\section*{Sum of failure rates against the weakest-link Weibull chip}

\subsection*{1. Premises and conventions}

A power grid contains $N\ge 2$ copper vias, labelled $i=1,\dots,N$. Time $t$ starts at zero with every via intact.

\begin{itemize}
\item[(P1)] Series rule: the chip fails when its first via fails.
\item[(P2)] The via lifetimes are statistically independent.
\item[(P3)] Each via has a Weibull lifetime with its own scale $\eta_i>0$ and a common slope $\beta>0$. The probability that via $i$ survives to time $t$ is
\begin{equation}
R_i(t)=\exp\left[-\left(\frac{t}{\eta_i}\right)^{\beta}\right].
\label{weib}
\end{equation}
\item[(P4)] All vias are alike and carry the same steady current. They differ in their steady temperature $T_i$ alone, and $\eta$ follows an Arrhenius law with constant activation energy $E_a>0$.
\end{itemize}

MTTF means the mean time to failure, written $M$. Temperatures are absolute, and $k$ is the Boltzmann constant. Sections 2 to 5 use P1 to P3; P4 enters in Section 6.

\subsection*{2. Scale of the chip}

By P1 the chip survives to $t$ if every via does. By P2 the probabilities multiply:
\begin{equation}
R_{\rm chip}(t)=\prod_{i=1}^{N}R_i(t)
=\exp\left[-t^{\beta}\sum_{i=1}^{N}\eta_i^{-\beta}\right].
\label{prod}
\end{equation}
The common slope lets $t^\beta$ come out of the sum. Equation (\ref{prod}) is therefore again a Weibull law of slope $\beta$, with scale
\begin{equation}
\eta_{\rm chip}=\left(\sum_{i=1}^{N}\eta_i^{-\beta}\right)^{-1/\beta}.
\label{etachip}
\end{equation}

\subsection*{3. Mean lifetimes}

The failure density is $-dR/dt$. Integration by parts gives
\begin{equation}
M=\int_0^\infty t\left(-\frac{dR}{dt}\right)dt=\int_0^\infty R(t)\,dt ,
\end{equation}
because $tR(t)$ vanishes at both limits. For a Weibull law put $y=(t/\eta)^\beta$, so that $dt=(\eta/\beta)\,y^{1/\beta-1}dy$:
\begin{equation}
M=\frac{\eta}{\beta}\int_0^\infty y^{1/\beta-1}e^{-y}dy
=\frac{\eta}{\beta}\,\Gamma\left(\frac1\beta\right)
=\eta\,\Gamma\left(1+\frac1\beta\right).
\label{mean}
\end{equation}
The gamma factor depends on $\beta$ alone, so it is the same for each via and for the chip. Multiplying (\ref{etachip}) by it gives
\begin{equation}
M_{\rm chip}=\left(\sum_{i=1}^{N}M_i^{-\beta}\right)^{-1/\beta}.
\label{mchip}
\end{equation}

\subsection*{4. The sum-of-failure-rates value}

The sum-of-failure-rates (SOFR) rule assigns to via $i$ the constant rate $1/M_i$ and adds the rates. Its chip survival is $\exp(-t\sum_i 1/M_i)$, with mean
\begin{equation}
M_{\rm S}=\left(\sum_{i=1}^{N}\frac1{M_i}\right)^{-1}.
\label{sofr}
\end{equation}

The addition itself is sound. The hazard rate is $h=-d\ln R/dt$, and the logarithm of the product (\ref{prod}) gives
\begin{equation}
h_{\rm chip}(t)=\sum_{i=1}^N h_i(t),\qquad
h_i(t)=\frac{\beta\,t^{\beta-1}}{\eta_i^{\beta}} .
\label{haz}
\end{equation}
Hazards of independent series elements add at each time. The discrepancy comes from replacing $h_i(t)$ by the constant $1/M_i$. The two agree at all times if and only if $\beta=1$.

\paragraph{Equal vias.} With $M_i=M_1$ for all $i$, (\ref{mchip}) and (\ref{sofr}) become
\begin{equation}
M_{\rm chip}=M_1N^{-1/\beta},\qquad M_{\rm S}=\frac{M_1}{N},\qquad
\rho\equiv\frac{M_{\rm chip}}{M_{\rm S}}=N^{\,1-1/\beta}.
\label{equal}
\end{equation}
Since $N\ge2$, $\rho=1$ requires $\beta=1$. SOFR understates the mean chip life for $\beta>1$ and overstates it for $\beta<1$.

\paragraph{Unequal vias.} Define the weights $p_i=M_i^{-1}/\sum_jM_j^{-1}$. They satisfy $0<p_i<1$ and $\sum_ip_i=1$. Dividing (\ref{mchip}) by (\ref{sofr}) gives
\begin{equation}
\rho=\left(\sum_{i=1}^Np_i^{\beta}\right)^{-1/\beta}.
\end{equation}
Take $\beta>1$. Then $p_i^\beta<p_i$, so the sum is below 1 and $\rho>1$. Also $p^\beta$ is convex, and Jensen's inequality gives
\begin{equation}
\frac1N\sum_{i=1}^Np_i^\beta\ge\left(\frac1N\sum_{i=1}^Np_i\right)^\beta=N^{-\beta}.
\end{equation}
Hence
\begin{equation}
1<\rho\le N^{\,1-1/\beta}\qquad(\beta>1),
\label{bound}
\end{equation}
with equality on the right for equal vias. For $0<\beta<1$ both inequalities reverse, since then $p_i^\beta>p_i$ and $p^\beta$ is concave. A spread of temperatures thus cannot raise the discrepancy above its equal-via value when $\beta>1$.

\paragraph{Test structures with several vias.} Let a test structure hold $m$ equal vias in series, and let its measured mean be $M_{(m)}=M_1m^{-1/\beta}$. A chip of $N$ such vias has $M_{\rm chip}=M_{(m)}(N/m)^{-1/\beta}$. SOFR applied to $N/m$ structures gives $M_{(m)}m/N$. The ratio is now $(N/m)^{1-1/\beta}$. The SOFR answer therefore depends on the size of the unit whose mean is entered, whereas (\ref{mchip}) gives the same chip life for each $m$.

\subsection*{5. Early failures}

Let $t_q$ be the time by which a fraction $q$ of chips has failed, and put $\lambda=-\ln(1-q)$. Setting the survival to $1-q$ in each model gives
\begin{equation}
t_q=\eta_{\rm chip}\lambda^{1/\beta},\qquad
t_q^{\rm S}=M_{\rm S}\lambda,
\label{quant}
\end{equation}
and with (\ref{mean})
\begin{equation}
\frac{t_q}{t_q^{\rm S}}=\frac{\rho}{\Gamma(1+1/\beta)}\,\lambda^{-(1-1/\beta)} .
\label{qratio}
\end{equation}
For $\beta>1$ this ratio grows without bound as $q\to0$. The gamma function is convex on positive arguments and equals 1 at arguments 1 and 2, so $\Gamma(1+1/\beta)<1$. With $\rho>1$, the ratio exceeds 1 for every $\lambda\le1$, that is, for $q\le1-1/e$. In that range SOFR is pessimistic for quantiles as well as for the mean.

\subsection*{6. Temperature and the effective number of vias}

Let $T_p$ be the highest temperature on the chip, and let $\eta_p$ and $M_p$ be the scale and mean of one via at $T_p$. P4 reads
\begin{equation}
\eta(T)=\eta_p\exp\left[\frac{E_a}{k}\left(\frac1T-\frac1{T_p}\right)\right].
\label{arr}
\end{equation}
Define the effective number of vias at peak temperature,
\begin{equation}
N_\beta=\sum_{i=1}^N\left(\frac{\eta_p}{\eta_i}\right)^\beta
=\sum_{i=1}^N\exp\left[-\frac{\beta E_a}{k}\left(\frac1{T_i}-\frac1{T_p}\right)\right].
\label{neff}
\end{equation}
Then (\ref{mchip}) and (\ref{sofr}) become
\begin{equation}
M_{\rm chip}=M_pN_\beta^{-1/\beta},\qquad M_{\rm S}=\frac{M_p}{N_1},
\label{both}
\end{equation}
where $N_1$ is (\ref{neff}) evaluated at $\beta=1$. The two models weight a cooler via differently: its Arrhenius factor enters to the power $\beta$ in one and to the first power in the other.

\subsection*{7. Gaussian hot spot}

Further premises:
\begin{itemize}
\item[(P5)] The chip is a square of side $L$ with uniform via density $n=N/L^2$, and sums over vias are replaced by $n$ times area integrals.
\item[(P6)] At distance $r$ from the chip centre,
\begin{equation}
T=T_0+\Delta T\,u,\qquad u=e^{-r^2/(2s^2)},\qquad \Delta T>0,
\label{spot}
\end{equation}
so $T_p=T_0+\Delta T$.
\item[(P7)] $L/2\gg s$, so the integral of the spot's excess over the background may be extended to the whole plane.
\end{itemize}

\paragraph{Exponent.} Put $v=1-u$ and $\theta=\Delta T/T_p$. Then $T=T_p(1-\theta v)$, and
\begin{equation}
\frac{\beta E_a}{k}\left(\frac1T-\frac1{T_p}\right)
=\frac{a\,v}{1-\theta v},\qquad
a=\frac{\beta E_a\Delta T}{kT_p^2}.
\label{expo}
\end{equation}
Far from the spot $v=1$, and the weight of a via is $e^{-aX}$ with $X=1/(1-\theta)=T_p/T_0$.

\paragraph{Splitting the area.} Write $N_\beta=nA_\beta$. Separating the background from the excess gives
\begin{equation}
A_\beta=L^2e^{-aX}+S_\beta,\qquad
S_\beta=2\pi\int_0^\infty\left[e^{-av/(1-\theta v)}-e^{-aX}\right]r\,dr .
\label{area}
\end{equation}
The subtraction makes the plane integral converge. From (\ref{spot}), $r\,dr=-s^2du/u=s^2dv/(1-v)$. Next substitute $z=v/(1-\theta v)$, that is $v=z/(1+\theta z)$, for which
\begin{equation}
dv=\frac{dz}{(1+\theta z)^2},\qquad
1-v=\frac{1-(1-\theta)z}{1+\theta z}.
\end{equation}
The range $0\le v\le1$ becomes $0\le z\le X$, and
\begin{equation}
S_\beta=2\pi s^2J,\qquad
J=\int_0^{X}\frac{e^{-az}-e^{-aX}}{(1+\theta z)\,(1-z/X)}\,dz .
\label{J}
\end{equation}

\paragraph{Large $a$ at fixed $\theta$.} Split the range at $X/2$. On the upper half, the mean value theorem gives
\begin{equation}
e^{-az}-e^{-aX}\le a(X-z)e^{-aX/2}.
\end{equation}
The factor $X-z$ cancels the zero of the denominator, so this half contributes at most $\tfrac12aX^2e^{-aX/2}$. On the lower half the term with $e^{-aX}$ contributes a constant times $e^{-aX}$. Both are smaller than any power of $1/a$ as $a\to\infty$. What remains is $e^{-az}$ times a smooth function, which near $z=0$ is
\begin{equation}
\frac{1}{(1+\theta z)[1-(1-\theta)z]}=1+(1-2\theta)z+O(z^2).
\end{equation}
Watson's lemma permits integration term by term:
\begin{equation}
J=\frac1a\left[1+\frac{1-2\theta}{a}+O\left(\frac1{a^2}\right)\right].
\label{watson}
\end{equation}
The leading spot area is therefore
\begin{equation}
S_\beta\simeq\frac{2\pi s^2}{a}
=2\pi s^2\,\frac{kT_p^2}{\beta E_a\Delta T}
\qquad(\beta E_a\Delta T\gg kT_p^2).
\label{lead}
\end{equation}
The temperature in it is the peak temperature. A steeper slope shrinks this area as $1/\beta$.

\paragraph{When the spot represents the chip.} Equation (\ref{lead}) counts the spot alone. It stands for the whole chip if the background term in (\ref{area}) is small beside it:
\begin{equation}
L^2e^{-aX}\ll\frac{2\pi s^2}{a}.
\label{dom}
\end{equation}
This is a second condition, since it contains $L/s$. SOFR has $a/\beta$ in place of $a$, so for $\beta>1$ its background weight is larger. One chip can satisfy (\ref{dom}) in the Weibull model and violate it in SOFR.

\subsection*{8. Numerical illustration: a grid of copper vias}

The grid has $N=$ 1000000 vias. The following are assumed parameters of a model grid: slope $\beta=$ 2.5, activation energy $E_a=$ 0.9 eV, chip side $L=$ 10 mm, spot width $s=$ 1 mm, background $T_0=$ 360 K and rise $\Delta T=$ 40 K. A single via tested at use current and an assumed 570 K has an assumed mean life of 60 days. P3 and P4 are taken to hold up to the test temperature. A year is 365.25 days.

\paragraph{Projection of one via.} The peak temperature is $T_p=$ 400 K. By (\ref{arr}) the mean life rises from test to peak use temperature by the factor 2410. This gives $M_p=$ 396 years for one via at the peak.

\paragraph{Areas.} Here $\theta=$ 0.100, and $a=$ 6.53 for the Weibull model against 2.61 for SOFR. Integration of (\ref{area}) gives:

\begin{center}
\begin{tabular}{lcc}
 & Weibull & SOFR \\
\hline
background $L^2e^{-aX}$ (mm$^2$) & 0.0708 & 5.50 \\
spot $S$ (mm$^2$) & 1.13 & 2.83 \\
leading form $2\pi s^2/a$ (mm$^2$) & 0.963 & 2.41 \\
effective vias (thousands) & 12.0 & 83.2 \\
\end{tabular}
\end{center}

In the Weibull column the spot outweighs the background more than tenfold. In the SOFR column the background outweighs the spot. The leading form gives 0.850 of the Weibull spot area; with the correction in (\ref{watson}) the fraction becomes 0.955.

\paragraph{Chip life.} Equation (\ref{both}) gives
\begin{itemize}
\item weakest-link Weibull: $M_{\rm chip}=$ 9.24 years;
\item sum of failure rates: $M_{\rm S}=$ 1.74 days.
\end{itemize}
The ratio is $\rho=$ 1940. It lies below the equal-temperature value $N^{1-1/\beta}=$ 3980, as (\ref{bound}) requires.

Slope $\beta$ is varied in the plot of $\rho$ for the hot-spot grid and for equal via temperatures, with $N=$ 1000000, $E_a=$ 0.9 eV, $L=$ 10 mm, $s=$ 1 mm, $T_0=$ 360 K and $\Delta T=$ 40 K held fixed. Both curves pass through $\rho=1$ at $\beta=1$, where SOFR turns from overstating the mean chip life to understating it. The hot-spot curve lies above the equal-temperature curve for $\beta<1$ and below it for $\beta>1$, so on either side it stays closer to $\rho=1$.

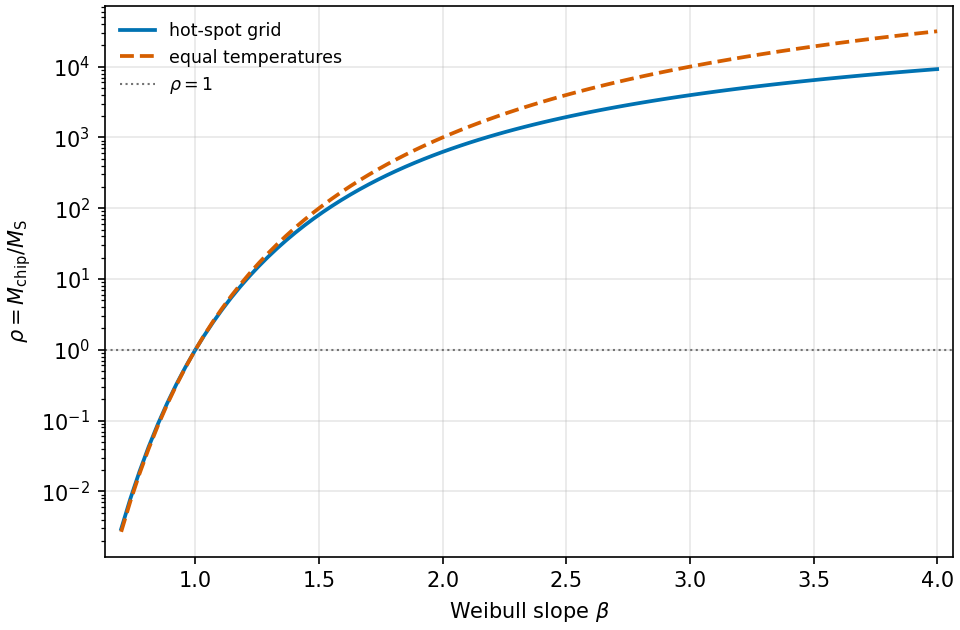

\paragraph{Early failures.} For a failed fraction $q=$ 0.001, (\ref{quant}) gives $t_q=$ 240 days in the Weibull model and 2.50 minutes in SOFR. Both projections start from the same single-via mean and the same activation energy. They differ through the slope alone: SOFR sets it to 1, and the model grid has $\beta=$ 2.5.